REVERSAL PRESSURE WHEN THE ARRIVING ATOMS DO NOT SHARE ONE ENERGY

Question

Tungsten is sputtered in krypton over a throw d = 80 mm. Sputtered W atoms start with energy E₀ and lose energy to the gas. Tensile stress is positive. The film stress is the sum of a constant tensile part σ_T and a compressive peening part of magnitude A√E, where A is independent of pressure and A√E₀ > σ_T.

(a) Derive the reversal pressure for E = E₀ exp(−p s d/kT), and locate the step that assumes a single arrival energy. [4 marks]
(b) Drop that assumption and derive the new reversal pressure. [8 marks]
(c) Find the first correction in the energy-transfer parameter γ. [4 marks]
(d) Evaluate the correction for W in Kr. [4 marks]

Premises for the gas: it is uniform, with temperature T and number density p/kT, and its atoms are at rest before a collision. Collisions are independent and elastic, with an energy-independent cross-section Q and isotropic scattering in the centre-of-mass frame. Every W atom reaches the film after a path of length d. Each arrival contributes to the peening stress in proportion to the square root of its own energy.

Solution

(a) The single-energy result

The stress is

σ(p) = σ_T − A√E₀ exp[−p s d/(2kT)].

The factor 2 in the exponent comes from the square root. Setting σ = 0 and taking the logarithm gives

p* = [2kT/(s d)] L, with L = ln(A√E₀/σ_T).

Since L > 0, p* is positive. The stress is compressive below p* and tensile above it.

The assumption enters when E is inserted into A√E. In a gas of random collisions, the exponential law describes the mean energy ⟨E⟩, as part (b) shows. The derivation therefore uses √⟨E⟩, whereas the sum over arrivals requires ⟨√E⟩. The two agree if all atoms arrive with the same energy. The square root is concave, so a spread of energies makes ⟨√E⟩ smaller than √⟨E⟩. The peening stress is then overestimated, and so is the reversal pressure.

(b) The reversal pressure with a spread of energies

Step 1: one collision. Let M be the mass of W and m that of Kr. For a centre-of-mass scattering angle θ, the W atom keeps the fraction

f = (M² + m² + 2Mm cos θ)/(M + m)² = 1 − u,
u = γ(1 − cos θ)/2, γ = 4Mm/(M + m)².

Isotropic scattering makes cos θ uniform between −1 and 1, so u is uniform between 0 and γ. The two averages needed are

⟨f⟩ = 1 − γ/2,
q ≡ ⟨√f⟩ = (1/γ) ∫₀^γ √(1 − u) du = 2[1 − (1 − γ)^(3/2)]/(3γ).

Step 2: many collisions. The number n of collisions follows a Poisson distribution with mean μ = pQd/kT. Successive fractions are independent, so an average factor r per collision gives

Σₙ e^(−μ) μⁿ rⁿ/n! = exp[−μ(1 − r)].

With r = ⟨f⟩ this yields ⟨E⟩ = E₀ exp(−μγ/2). This is the law of part (a), with s = Qγ/2. With r = q it yields

⟨√E⟩ = √E₀ exp[−μ(1 − q)].

Step 3: reversal. Setting A⟨√E⟩ = σ_T gives

p_c = kT L/[Q d (1 − q)].

Step 4: comparison at the same mean-energy law. Inserting s = Qγ/2 into part (a) gives p* = 4kT L/(Q d γ), and hence

p_c/p* = γ/[4(1 − q)].

Let w = √(1 − γ) = |M − m|/(M + m). Then 1 − q = (1 − w)(1 + 2w)/[3(1 + w)], and the ratio becomes

p_c/p* = 3(1 + w)²/[4(1 + 2w)].

Its derivative with respect to w is 3w(1 + w)/[2(1 + 2w)²], which is not negative. The ratio therefore rises from 3/4 at equal masses (w = 0) towards 1 as w → 1. Under the stated premises, the spread lowers the reversal pressure by at most one quarter.

(c) The first correction

For small γ, expand the square root under the average:

1 − √(1 − u) = u/2 + u²/8 + …

With ⟨u⟩ = γ/2 and ⟨u²⟩ = γ²/3,

1 − q = γ/4 + γ²/24 + …

The first term reproduces p*. The second gives the first correction:

p_c = p* [1 − γ/6 + O(γ²)], so Δp₁ = −γp*/6.

The next term inside the bracket is −5γ²/144. It has the same sign, so it lowers the reversal pressure further.

(d) Size for W in Kr

The masses M = 183.84 amu and m = 83.798 amu give γ = 0.860 and w = 0.374. The relative shifts are

first correction, −γ/6: −14.3 %
full shift, p_c/p* − 1: −19.0 %

The first correction supplies 75.4 % of the full shift. Both relative shifts depend on the two masses alone; T, Q, d, σ_T and A√E₀ cancel from the ratio.

γ runs from 0 to 1 in the figure, which compares the full ratio p_c/p* with its first-order form 1 − γ/6; no other parameter has to be fixed. The two curves meet at small γ, and the full ratio falls increasingly below the straight line as γ grows. At the value for W in Kr, the full ratio is 0.810, whereas the first-order form gives 0.857.

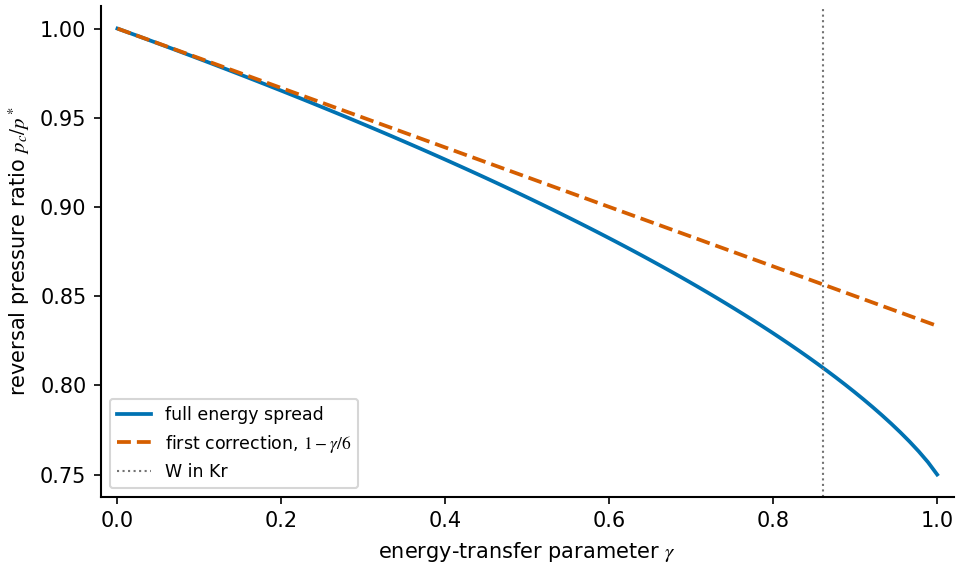

A pressure in pascals requires a model system. Assume a gas temperature T = 400 K, a cross-section Q = 0.3 nm², a tensile part σ_T = 1 GPa and an unattenuated peening stress A√E₀ = 3 GPa. Then s = Qγ/2 = 0.129 nm², and the pressures are

single-energy result, p*: 1.18 Pa
with the first correction, p*(1 − γ/6): 1.01 Pa
with the full spread, p_c: 0.952 Pa

The first correction is thus −0.169 Pa, and the full shift is −0.223 Pa.

Check through the stress. At p = p*, a W atom makes on average μ = 5.11 collisions. The single-energy model gives zero stress there. Averaging over the arrivals gives instead

σ(p*) = σ_T − A√E₀ exp[−μ(1 − q)] = +0.227 GPa.

The film of the model is already tensile at p*, so its reversal lies at a lower pressure, in agreement with the negative sign of the correction.

Answer: p_c ≈ p*(1 − γ/6) to first order in γ. For W in Kr the first correction is −14.3 %, and the full energy spread gives −19.0 %.